# Transit time of a sampling line with compressible laminar flow

## Result

An ideal gas flows steadily, isothermally and in laminar fashion through a straight round tube of radius $a$ and length $L$, from absolute pressure $p_1$ at the inlet to $p_2<p_1$ at the outlet. Its viscosity is $\mu$. The mean transit time is

$$
t=\frac{32}{3}\,\frac{\mu L^2\,(p_1^3-p_2^3)}{a^2\,(p_1^2-p_2^2)^2}. \tag{1}
$$

With the relative pressure drop $\delta=(p_1-p_2)/(p_1+p_2)$ the same result reads

$$
t=t_0\left(1+\frac{\delta^2}{3}\right),\qquad t_0=\frac{8\mu L^2}{a^2(p_1-p_2)}. \tag{2}
$$

To pass from (1) to (2), write $p_1=\bar p(1+\delta)$ and $p_2=\bar p(1-\delta)$ with $\bar p=(p_1+p_2)/2$. Then $p_1^3-p_2^3=2\bar p^3\delta(3+\delta^2)$ and $(p_1^2-p_2^2)^2=16\bar p^4\delta^2$, while $p_1-p_2=2\bar p\delta$.

For a small relative drop, $\delta\to0$, the ratio $t/t_0$ tends to 1, and $t_0$ is the transit time of an incompressible fluid. For $p_2>0$ one has $0<\delta<1$, so that $t_0<t<\tfrac43t_0$.

## Conventions

- $x$ runs from 0 at the inlet to $L$ at the outlet, and $r$ is the distance from the axis. A prime on $p$ means $d/dx$.
- $p_1$ and $p_2$ are the pressures just inside the two ends of the tube. Pressure drops in an inlet restrictor, a filter or a valve lie outside the formula.
- $\bar u(x)$ is the axial velocity averaged over the cross-section.
- The transit time of a gas particle is the time between its entry and its exit. The mean is taken over the particles that leave the tube, so each streamline counts in proportion to the flow that it carries.
- $t$ covers the tube alone. The response time of the detector and the filling times of other volumes are added separately.

## Worked line: clean-room air

A tube of length 30 m and bore 4 mm draws clean-room air at 295 K. The radius in (1) is half the bore, $a=$ 2 mm. The air is modelled as an ideal gas with an assumed viscosity of 1.8 × 10⁻⁵ Pa s and an assumed mean particle mass of 29 amu.

Two operating states are compared. In the open line the tube inlet is at the pressure of the room. In the throttled line a restrictor ahead of the tube lowers $p_1$.

Three auxiliary quantities are needed. The product $G=p\bar u$ is the same at every $x$, and both proofs below give

$$
G=\frac{a^2(p_1^2-p_2^2)}{16\mu L}. \tag{3}
$$

With the density $mp/(k_BT)$, where $m$ is the mean particle mass, the Reynolds number based on the bore is

$$
\mathrm{Re}=\frac{2a\,m\,G}{\mu k_BT}, \tag{4}
$$

which is also the same along the whole tube. The model takes the flow as laminar below an assumed limit of Re = 2000.

The third quantity measures the neglected inertia. For the parabolic velocity profile derived in (6), the mean of the squared velocity is $\tfrac43\bar u^2$. The axial momentum flux per area is therefore $\tfrac43\,mG^2/(k_BTp)$. Its derivative with respect to $x$, divided by the driving force per volume $-p'$, is

$$
\varepsilon(p)=\frac{4mG^2}{3k_BT\,p^2}. \tag{5}
$$

This ratio is largest at the outlet, where $p=p_2$.

| Quantity | Open line | Throttled line |
|---|---|---|
| $p_1$ in kPa | 100 | 20 |
| $p_2$ in kPa | 95 | 6 |
| $\bar u$ at the inlet in m/s | 4.51 | 8.43 |
| $\bar u$ at the outlet in m/s | 4.75 | 28.1 |
| Re | 1190 | 443 |
| $\varepsilon(p_2)$ | 3.56 × 10⁻⁴ | 0.0124 |
| $t_0$ in s | 6.48 | 2.31 |
| Correction $\delta^2/3$ in percent | 0.0219 | 9.66 |
| $t$ in s | 6.48 | 2.54 |

Both states lie below the assumed laminar limit, and in both $\varepsilon(p_2)$ is below 0.02.

The throttled line shows why a single velocity is a poor basis for the transit time. The gas accelerates as it expands, so $L/\bar u$ taken at the inlet is too long and $L/\bar u$ taken at the outlet is too short. The two estimates are 3.56 s and 1.07 s, and the transit time of 2.54 s lies between them.

### The limit set by the inlet pressure

Let $s=p_2/p_1$. At fixed $p_1$, formula (1) is proportional to $f(s)=(1-s^3)/(1-s^2)^2$, and

$$
f'(s)=\frac{s\,(4-3s-s^3)}{(1-s^2)^3}>0\qquad(0<s<1).
$$

Lowering the outlet pressure thus shortens the transit, but since $f(0)=1$ the time stays above

$$
t_{\min}=\frac{32}{3}\,\frac{\mu L^2}{a^2p_1}.
$$

For the throttled line this bound is 2.16 s. It is a bound and not an operating point, because $\varepsilon(p_2)$ in (5) grows without limit as $p_2\to0$. Within the premises, a stronger pump cannot bring the line below the bound while $p_1$ is held. A shorter tube, a wider bore or a higher $p_1$ lowers the bound itself. By (3) and (4), Re grows as $a^3$ at fixed pressures and length, so a wider bore calls for a new check of the laminar premise.

The plot below shows $t$ and $t_0$ against the outlet pressure for the same tube and viscosity, with $p_1$ held at 20 kPa. As $p_2$ falls, $t$ levels off towards $t_{\min}$, whereas the incompressible estimate $t_0$ drops below this bound. The left end of the curves is the limit of the formulas, not an operating point.

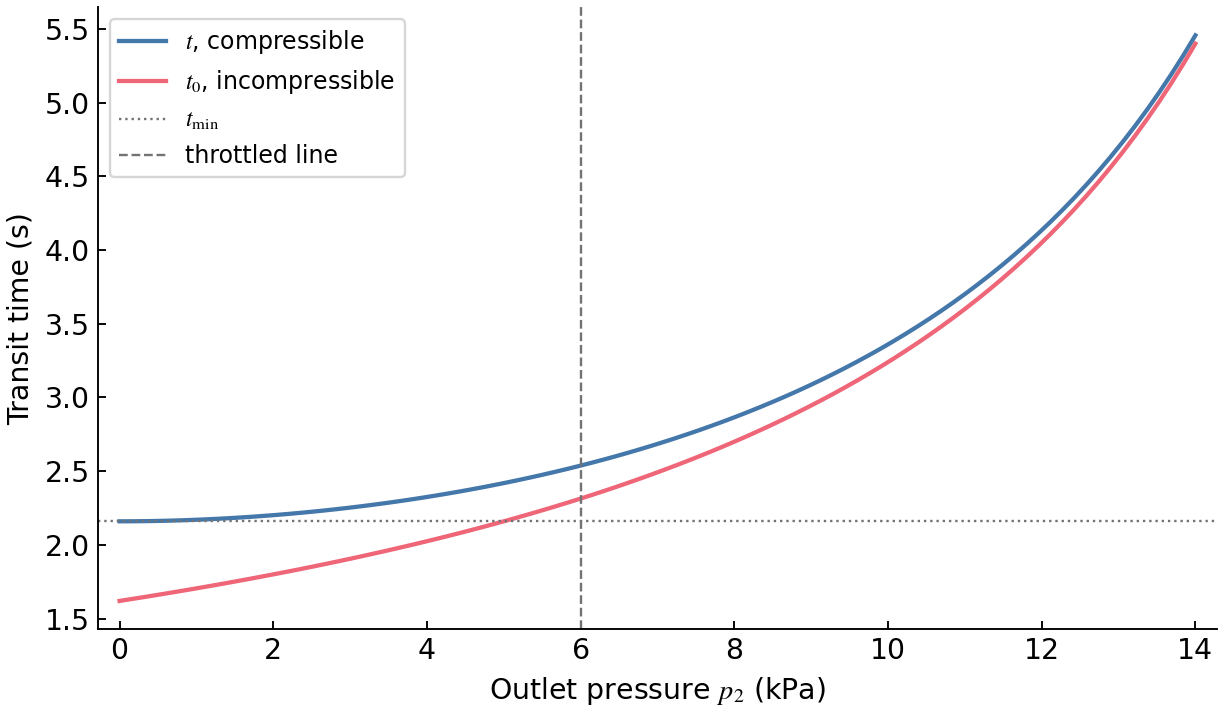

## First derivation: following the gas

This route follows the gas downstream and finds how its pressure falls with time.

**Step 1: velocity from a force balance.** Consider a coaxial cylinder of gas with radius $r<a$ and length $dx$. The pressure difference pushes it forward with the force $-\pi r^2p'\,dx$. The slower gas around it holds it back with the viscous force $-2\pi r\,dx\,\mu\,\partial v/\partial r$, where $v(r,x)$ is the axial velocity. Without inertia the two are equal:

$$
\frac{\partial v}{\partial r}=\frac{r\,p'}{2\mu}.
$$

Integration with $v=0$ at the wall gives

$$
v=-\frac{p'}{4\mu}(a^2-r^2). \tag{6}
$$

The average over the cross-section is

$$
\bar u=\frac{2}{a^2}\int_0^a v\,r\,dr=-\frac{a^2}{8\mu}\,p'. \tag{7}
$$

Hence $v=2\bar u\,(1-q^2)$ with $q=r/a$.

**Step 2: the conserved product.** In steady flow the same number of particles per time crosses each section. The particle density is $p/(k_BT)$, and $T$ and $a$ are constant, so $p\bar u=G$ is independent of $x$. Insertion of $\bar u=G/p$ into (7) gives

$$
p\,p'=-\frac{8\mu G}{a^2}. \tag{8}
$$

Integration over the tube yields $p_1^2-p_2^2=16\mu GL/a^2$, which is (3).

**Step 3: pressure as a function of time.** Let a marker plane move with the mean velocity $\bar u$. The pressure at the plane changes at the rate

$$
\frac{dp}{d\theta}=\bar u\,p'=\frac{G}{p}\left(-\frac{8\mu G}{a^2p}\right)=-\frac{8\mu G^2}{a^2p^2},
$$

where $\theta$ is the time since the plane entered. Therefore $p^2\,dp=-(8\mu G^2/a^2)\,d\theta$, and

$$
p_1^3-p^3=\frac{24\mu G^2}{a^2}\,\theta. \tag{9}
$$

The cube of the pressure falls linearly in time, whereas by (8) its square falls linearly along the tube. The plane reaches the outlet when $p=p_2$, that is, after

$$
t=\frac{a^2(p_1^3-p_2^3)}{24\mu G^2}. \tag{10}
$$

**Step 4: eliminating $G$.** From (3), $G^2=a^4(p_1^2-p_2^2)^2/(256\mu^2L^2)$. Equation (10) becomes

$$
t=\frac{256\,\mu^2L^2a^2(p_1^3-p_2^3)}{24\,\mu a^4(p_1^2-p_2^2)^2}
=\frac{32}{3}\,\frac{\mu L^2(p_1^3-p_2^3)}{a^2(p_1^2-p_2^2)^2}.
$$

**Step 5: the plane's time is the mean over the particles.** The local flux is proportional to $pv=2G(1-q^2)$, which does not depend on $x$. Continuity then requires no radial velocity, and each streamline keeps its value of $q$. Gas on it moves at $2(1-q^2)$ times the speed of the plane and needs the time

$$
\tau(q)=\frac{t}{2(1-q^2)}.
$$

The streamlines between $q$ and $q+dq$ carry the fraction $4q(1-q^2)\,dq$ of the flow. The mean transit time is

$$
\int_0^1\frac{t}{2(1-q^2)}\,4q(1-q^2)\,dq=t\int_0^1 2q\,dq=t,
$$

which completes the proof. $\square$

## Second derivation: inventory and throughput

This route follows no gas particle and uses no velocity profile. It counts the particles in the tube and divides by the number that leave per time.

**Step 1: the mean transit time as a ratio.** Let the tube hold $N$ particles, and let $\dot N$ particles enter and leave per time. From time zero on, every entering particle carries a label that does not change its motion. Let $F(\theta)$ be the labelled fraction of the gas that leaves at time $\theta$. A leaving particle is labelled if it entered after time zero, hence if its transit took less than $\theta$. So $F$ is the cumulative distribution of transit times.

The number $M$ of labelled particles in the tube obeys

$$
\frac{dM}{d\theta}=\dot N-\dot N F(\theta)=\dot N\,[1-F(\theta)].
$$

It starts at zero and ends at $N$, when all the old gas has been replaced. Thus

$$
N=\dot N\int_0^\infty[1-F(\theta)]\,d\theta .
$$

For a non-negative quantity, the integral of $1-F$ is its mean. Consequently

$$
t=\frac{N}{\dot N}. \tag{11}
$$

**Step 2: the flow rate without the profile.** The axial balance of viscous and pressure forces is

$$
\frac{\mu}{r}\frac{\partial}{\partial r}\left(r\frac{\partial v}{\partial r}\right)=p'.
$$

Multiply by $r\,w$ with the weight $w=a^2-r^2$ and integrate from 0 to $a$. Both $v$ and $w$ vanish at the wall and are smooth on the axis, so two integrations by parts move the derivatives from $v$ to $w$ without boundary terms:

$$
\int_0^a w\,\frac{\partial}{\partial r}\left(r\frac{\partial v}{\partial r}\right)dr
=\int_0^a v\,\frac{d}{dr}\left(r\frac{dw}{dr}\right)dr
=-4\int_0^a v\,r\,dr .
$$

On the other side, $\int_0^a(a^2-r^2)\,r\,dr=a^4/4$. Hence $-4\mu\int_0^a v\,r\,dr=p'a^4/4$, and the volume flow is

$$
Q=2\pi\int_0^a v\,r\,dr=-\frac{\pi a^4}{8\mu}\,p'. \tag{12}
$$

**Step 3: the throughput.** The particle flow is $\dot N=pQ/(k_BT)$. Since $pp'=\tfrac12(p^2)'$,

$$
\dot N=-\frac{\pi a^4}{16\mu k_BT}\,\frac{d(p^2)}{dx}.
$$

In steady flow $\dot N$ is constant, so $p^2$ is a linear function of $x$:

$$
p^2=p_1^2-(p_1^2-p_2^2)\frac{x}{L},\qquad
\dot N=\frac{\pi a^4(p_1^2-p_2^2)}{16\mu k_BTL}. \tag{13}
$$

Division of $\dot N$ by $\pi a^2/(k_BT)$ again gives $G$ as in (3).

**Step 4: the inventory.** The tube contains

$$
N=\frac{\pi a^2}{k_BT}\int_0^Lp\,dx .
$$

Take $y=p^2$ as the variable. By (13), $dx=-L\,dy/(p_1^2-p_2^2)$, and

$$
\int_0^Lp\,dx=\frac{L}{p_1^2-p_2^2}\int_{p_2^2}^{p_1^2}\sqrt y\,dy
=\frac{2L}{3}\,\frac{p_1^3-p_2^3}{p_1^2-p_2^2}. \tag{14}
$$

**Step 5: the ratio.** With (13) and (14), equation (11) becomes

$$
t=\frac{\pi a^2}{k_BT}\,\frac{2L(p_1^3-p_2^3)}{3(p_1^2-p_2^2)}\cdot
\frac{16\mu k_BTL}{\pi a^4(p_1^2-p_2^2)}
=\frac{32}{3}\,\frac{\mu L^2(p_1^3-p_2^3)}{a^2(p_1^2-p_2^2)^2}.
$$

The temperature cancels at fixed $\mu$. $\square$

## What each route assumes

**Both routes** assume:

- an ideal gas at one temperature, with a constant viscosity;
- steady, laminar, axially symmetric flow, developed from the inlet on, with no slip at the wall;
- a pressure that is uniform over each cross-section;
- an axial force balance of pressure and radial shear alone, without inertia, gravity or axial viscous stresses;
- a rigid tube of constant radius, with no leak and no uptake or release of gas at the wall.

**The first route** also assumes in Step 5 that particles stay on their streamlines, so diffusion is left out. In return it gives the whole spread of transit times: gas on the axis arrives first, after $\tau(0)=t/2$. Solving $\tau(q)<\theta$ for $q$ and integrating the flow fraction gives $F(\theta)=1-t^2/(4\theta^2)$ for $\theta\ge t/2$, and $F=0$ before.

**The second route** lets particles move between streamlines, so radial diffusion leaves the mean unchanged. It assumes instead that each particle crosses the inlet once and the outlet once, without diffusing back through either end, and that all the old gas is eventually replaced. It gives the mean but not the spread.

The two meet in the distribution just found. Its integral of $1-F$ is $t/2$ from the time before the first arrival and $t/2$ from the tail, together $t$, as (11) demands.